\section*{Why does the threshold for crack growth depend on the logarithm of the humidity?}

I keep bonded silicon wafer pairs in clean-room air, and I want to know how heavily a crack at the edge of the interface can be loaded before it creeps inward. I have been told that if breaking a bond consumes water, the threshold energy release rate falls linearly with the logarithm of the water pressure. How is that derived? Why should water move the threshold and not just change the speed of the crack? Is there a factor of 2 for the two crack faces, and what becomes of the logarithm in perfectly dry air?

\section*{Answer}

The logarithm is the chemical potential of the vapour. An advancing crack takes water molecules out of the air, and the free energy they bring pays part of the cost of breaking the bonds. The load has to supply the rest.

\subsection*{Premises}

\begin{enumerate}
\item The solid and the air are held at a fixed temperature $T$ and total pressure $P$. The air is an ideal gas mixture in which water has the partial pressure $p$, below saturation. It is a reservoir so large that the crack does not change $p$.
\item Water at the crack front has the same chemical potential as water in the reservoir, and no liquid forms in the crack.
\item The solid is elastic. A single crack runs along a plane interface crossed by $N$ bonds per unit area. The crack area $A$ is counted once, not once per face, so that $NA$ bonds are broken. The strained zone at the front moves along unchanged as the crack grows.
\item Each bond breaks by the reversible reaction
\begin{equation}
\mathrm{B}+n\,\mathrm{H_2O}\;\rightleftharpoons\;\mathrm{B}^{*},
\label{eq:reaction}
\end{equation}
where B is the intact bond, $\mathrm{B}^{*}$ is the pair of groups left on the two faces, and $n>0$ is fixed. The faces take up no other molecules, and no other process dissipates energy.
\item Replacing one B by one $\mathrm{B}^{*}$ changes the Gibbs energy of the solid, including the atoms it takes up, by an amount $\Delta g$ that depends on neither $p$ nor $A$.
\end{enumerate}

Below, $k$ is Boltzmann's constant, and the energies of the solid and the gas are measured from a common zero.

\subsection*{Step 1: the mechanical driving force}

Let $\Pi(A)$ be the elastic energy plus the potential energy of the applied loads. The work of the ambient pressure $P$ is counted in the Gibbs energies and is left out of $\Pi$. The energy release rate is defined as
\begin{equation}
G=-\frac{d\Pi}{dA},
\label{eq:G}
\end{equation}
with the derivative taken at fixed applied forces or fixed imposed displacements, whichever the loading prescribes.

\subsection*{Step 2: the chemical potential of the vapour}

Consider $M$ water molecules in a volume $V$ of air. In an ideal mixture the molecules do not interact, so the canonical partition function factorises:
\begin{equation}
Z_M=\frac{1}{M!}\left(\frac{V}{v}\right)^{M}Z_{\mathrm{air}}.
\end{equation}
Here $Z_{\mathrm{air}}$ belongs to the other gases and $V/v$ is the partition function of one water molecule. The volume $v(T)$ contains its translational and internal contributions and is independent of $p$. The chemical potential is the change of the Helmholtz energy $-kT\ln Z_M$ on adding one molecule:
\begin{equation}
\mu=-kT\ln\frac{Z_M}{Z_{M-1}}=kT\ln\frac{Mv}{V}=kT\ln\frac{pv}{kT},
\end{equation}
where the last form uses $pV=MkT$. Subtracting the same expression at a reference partial pressure $p_0$ and the same temperature removes $v$:
\begin{equation}
\mu(p)=\mu(p_0)+kT\ln\frac{p}{p_0}.
\label{eq:mu}
\end{equation}
The derivative of the Helmholtz energy with respect to $M$ at fixed $T$ and $V$ equals that of the Gibbs energy at fixed $T$ and $P$. The reservoir therefore loses the Gibbs energy $\mu$ with each molecule it gives up.

\subsection*{Step 3: the free energy of solid, load and air}

A crack of area $A$ has converted $NA$ bonds, which changes the Gibbs energy of the solid by $NA\,\Delta g$. By reaction \eqref{eq:reaction} it has also removed $nNA$ molecules from the reservoir, which changes the Gibbs energy of the air by $-nNA\mu$. The zone at the front adds a constant, by premise 3. The total is
\begin{equation}
\Phi(A)=\Pi(A)+NA\,(\Delta g-n\mu)+\text{const}.
\label{eq:Phi}
\end{equation}
Neither $\Delta g$ nor $\mu$ depends on $A$, so differentiation with the definition \eqref{eq:G} gives
\begin{equation}
\frac{d\Phi}{dA}=-(G-G_{\mathrm{th}}),\qquad
G_{\mathrm{th}}(p)=N\left[\Delta g-n\mu(p)\right].
\label{eq:Gth}
\end{equation}

\subsection*{Step 4: the second law}

At fixed $T$ and $P$, the entropy $S$ of the system together with its heat bath changes by $T\,dS=-d\Phi$. The second law then requires
\begin{equation}
T\frac{dS}{dt}=(G-G_{\mathrm{th}})\frac{dA}{dt}\ge 0.
\end{equation}
The crack cannot grow when $G<G_{\mathrm{th}}$ and cannot heal when $G>G_{\mathrm{th}}$. At $G=G_{\mathrm{th}}$ it can move either way without producing entropy. This identifies $G_{\mathrm{th}}$ as the threshold.

\subsection*{Step 5: the humidity dependence}

Write Eq.~\eqref{eq:Gth} at $p$ and at $p_0$, with the same $T$ and $P$, and subtract. By premise 5 the unknown $\Delta g$ cancels, leaving $-nN[\mu(p)-\mu(p_0)]$. Equation \eqref{eq:mu} turns this into
\begin{equation}
\boxed{\;G_{\mathrm{th}}(p)=G_{\mathrm{th}}(p_0)-nNkT\ln\frac{p}{p_0}\;}
\label{eq:result}
\end{equation}
which holds under premises 1 to 5.

Each tenfold rise in $p$ lowers the threshold by $nNkT\ln 10$. The relative humidity is $H=p/p_{\mathrm{sat}}(T)$, with $p_{\mathrm{sat}}$ the saturation pressure, so at one temperature $p/p_0$ may be replaced by $H/H_0$.

The shift is entropic. The entropy per vapour molecule is $s=-(\partial\mu/\partial T)_p$, and Eq.~\eqref{eq:mu} gives $s(p)-s(p_0)=-k\ln(p/p_0)$. Capturing a molecule from a denser vapour sacrifices less entropy, so the load has less work to do.

There is no further factor of 2. If the two faces are alike, each holds $\Gamma=nN/2$ consumed molecules per unit area and has the surface free energy $\gamma=G_{\mathrm{th}}/2$, measured from its half of the free energy of the intact interface. Equation \eqref{eq:Gth} then gives $d\gamma=-\Gamma\,d\mu$, the Gibbs adsorption equation, and adding the two faces restores $nN$.

\subsection*{Threshold and speed}

Let $r_+>0$ be the rate at which a bond at the front breaks, and $r_-$ the rate at which that step is undone. One step adds the area $1/N$, so by Eq.~\eqref{eq:Gth} it changes $\Phi$ by $-(G-G_{\mathrm{th}})/N$. For rates that obey detailed balance,
\begin{equation}
\frac{r_+}{r_-}=\exp\frac{G-G_{\mathrm{th}}(p)}{NkT}
=\left(\frac{p}{p_0}\right)^{n}\exp\frac{G-G_{\mathrm{th}}(p_0)}{NkT}.
\label{eq:balance}
\end{equation}
The second form follows from Eq.~\eqref{eq:result} and displays the factor $p^n$ of the law of mass action. The net rate of breaking is
\begin{equation}
r_+-r_-=r_+\left[1-\exp\left(-\frac{G-G_{\mathrm{th}}(p)}{NkT}\right)\right].
\end{equation}
It is positive above the threshold and negative below it. Lowering the activation barrier between the same initial and final states multiplies $r_+$ and $r_-$ by a common factor, which changes the speed and leaves the zero in place. Water moves the zero because it is consumed, so that its chemical potential enters the free energy difference between those states.

\subsection*{The dry limit}

Equation \eqref{eq:result} diverges as $p\to0$ because premise 4 obliges every broken bond to take up water, however scarce it is. To relax that premise, let a separated bond be either unreacted, at a cost $\Delta g_{\mathrm d}$, or reacted, at a cost $\Delta g-n\mu$. Let the separated bonds occupy these two states independently and in equilibrium with the vapour. The free energy per separated bond is then $-kT$ times the logarithm of the sum of the two Boltzmann factors, and it replaces $\Delta g-n\mu$ in Eq.~\eqref{eq:Phi}. The threshold becomes
\begin{equation}
\tilde G_{\mathrm{th}}=-NkT\ln\left[e^{-\Delta g_{\mathrm d}/kT}+e^{-(\Delta g-n\mu)/kT}\right]
=G_{\mathrm d}-NkT\ln\left[1+\left(\frac{p}{p_c}\right)^{n}\right],
\end{equation}
where $G_{\mathrm d}=N\Delta g_{\mathrm d}$ and $p_c$ is defined by $\Delta g-n\mu(p_c)=\Delta g_{\mathrm d}$. As $p\to0$ this tends to the finite value $G_{\mathrm d}$. Since $G_{\mathrm{th}}(p_c)=G_{\mathrm d}$, comparison with Eq.~\eqref{eq:result} gives
\begin{equation}
G_{\mathrm{th}}-\tilde G_{\mathrm{th}}=NkT\ln\left[1+\left(\frac{p_c}{p}\right)^{n}\right],
\end{equation}
so the logarithmic law is recovered when $(p/p_c)^n\gg1$.

\subsection*{Numerical illustration: a wafer pair moved into clean-room air}

Take two (001) silicon wafers, each of thickness $h=$ 0.775 mm, held apart at the edge by a rigid, frictionless spacer of thickness $d=$ 0.05 mm. At $T=$ 295 K the pair is moved from a dry cabinet with $H_0=$ 1\% into clean-room air with $H=$ 45\%.

Model the interface as a plane of siloxane bridges that break by
\begin{equation}
\text{Si--O--Si}+\mathrm{H_2O}\;\rightleftharpoons\;2\,\text{Si--OH}.
\end{equation}
The assumed parameters are $n=$ 1, $N=$ 4 nm$^{-2}$ and $G_{\mathrm{th}}(p_0)=$ 0.2 J/m$^2$, so the thresholds and crack lengths below belong to this model interface.

The coefficient of the logarithm is $nNkT=$ 0.0163 J/m$^2$, which amounts to 0.0375 J/m$^2$ per decade of humidity. With $\ln(H/H_0)=$ 3.81, Eq.~\eqref{eq:result} lowers the threshold by 0.0620 J/m$^2$, or 31.0\%, to $G_{\mathrm{th}}(p)=$ 0.138 J/m$^2$.

To convert this into a crack length, treat each wafer as a thin silicon plate clamped at a straight crack front. The crack runs along [110], and there is no strain along the front. A bending strain $\varepsilon$ along [110] has the components $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{12}=\varepsilon/2$ in the cubic axes, so the elastic energy density is
\begin{equation}
u=\tfrac14(C_{11}+C_{12})\varepsilon^2+\tfrac12C_{44}\varepsilon^2+C_{12}\,\varepsilon\,\varepsilon_{33}+\tfrac12C_{11}\varepsilon_{33}^2 .
\end{equation}
The free plate surfaces require $\partial u/\partial\varepsilon_{33}=0$, or $\varepsilon_{33}=-C_{12}\varepsilon/C_{11}$. Then $u=\tfrac12E'\varepsilon^2$ with
\begin{equation}
E'=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}}.
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018), taken to apply at $T$, give $E'=$ 169.6 GPa.

Let $x$ run from the crack front to the spacer at $x=a$. The plate equation $w''''=0$, with $w(0)=w'(0)=0$, $w(a)=d/2$ and no bending moment at the spacer, $w''(a)=0$, gives the deflection of each wafer:
\begin{equation}
w(x)=\frac d4\left(\frac{3x^2}{a^2}-\frac{x^3}{a^3}\right).
\end{equation}
The bending stiffness is $D=E'h^3/12$, and the stationary spacer does no work. For a front of length $b$, with $A=ba$, the two wafers together give
\begin{equation}
\frac{\Pi}{b}=2\cdot\frac D2\int_0^a (w'')^2\,dx=\frac{E'h^3d^2}{16a^3},
\qquad
G=\frac{3E'h^3d^2}{16a^4}.
\end{equation}
Because $G$ decreases as $a$ grows, $\Phi$ has a minimum where $G=G_{\mathrm{th}}$, and the crack comes to rest at
\begin{equation}
a(p)=\left[\frac{3E'h^3d^2}{16\,G_{\mathrm{th}}(p)}\right]^{1/4}.
\end{equation}
This length is 20.7 mm in the cabinet and 22.8 mm in the clean room. With the spacer untouched, the change of humidity drives the crack a further 2.0 mm along the interface.

The threshold $G_{\mathrm{th}}$ of the model interface falls along a straight line against the logarithm of the humidity, by 0.0375 J/m$^2$ per decade at $T=$ 295 K, while $\tilde G_{\mathrm{th}}$, which allows for unreacted bonds, levels off in dry air at $G_{\mathrm d}$. The curves use the values of $n$, $N$ and $G_{\mathrm{th}}(p_0)$ above and, for illustration only, an assumed $p_c$ corresponding to a humidity of 0.01\%, which gives $G_{\mathrm d}=$ 0.275 J/m$^2$. The straight line crosses $G_{\mathrm d}$ at $p_c$, and with this choice the two curves practically coincide between the cabinet and the clean room.

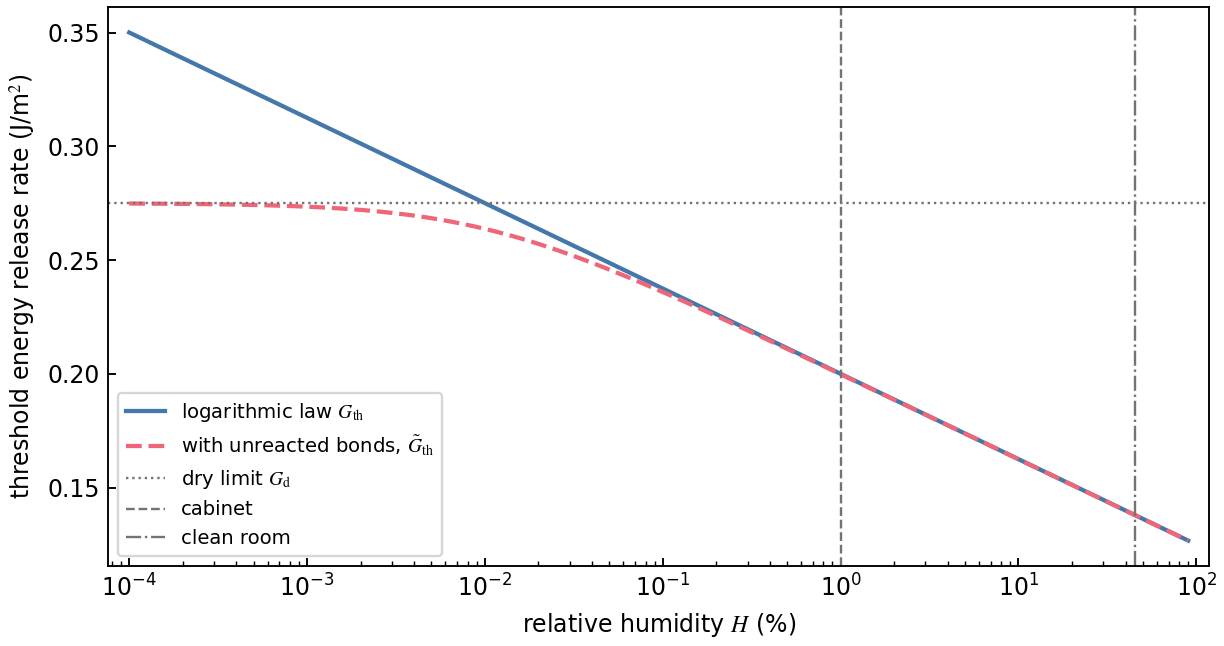

